The strain spectrum also gives the mean number $N$ of phonons in each mode. A harmonic mode of energy $\hbar\omega$ contributes $\hbar\omega(N+\tfrac12)$ to the plotted quantity, and its zero-point part is $\hbar\omega/2$. The height of a solid curve divided by that of the dashed line at the same wavenumber is therefore $2N+1$.

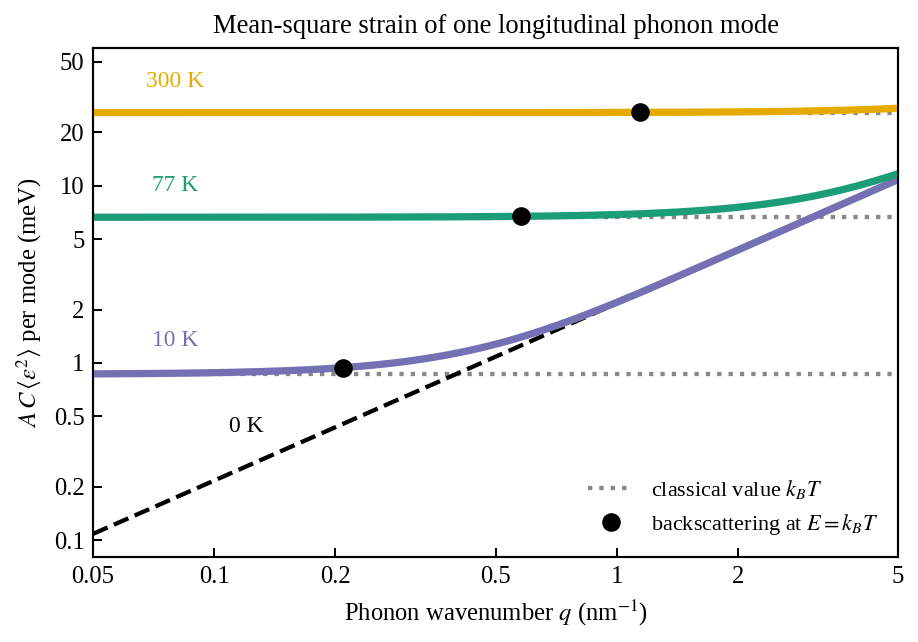

**Figure 1.** Mean-square longitudinal strain $\langle\varepsilon^2\rangle$ per mode, times area $A$ and elastic modulus $C$, for a model sheet with linear dispersion ($C=130$ N/m, density $3.0\times10^{-6}$ kg/m²). Solid: quantum harmonic result; dashed: zero-point limit; dotted: classical value $k_BT$. Circles: phonon wavenumber for elastic backscattering of an electron with energy $E=k_BT$ and mass 0.48 electron masses.

At the 10 K circle this ratio is slightly above two, so the mode holds only about half a phonon on average. Yet the circle lies just above the dotted line: the thermal phonons alone would give less than the classical strain, and zero-point motion slightly more than makes up the difference. Near-classical strain thus does not require many phonons, nor does it make the collisions elastic. Doubling the dashed height below the circle gives the phonon energy, which is comparable with $k_BT$. The same construction at the 300 K circle yields nearly five phonons.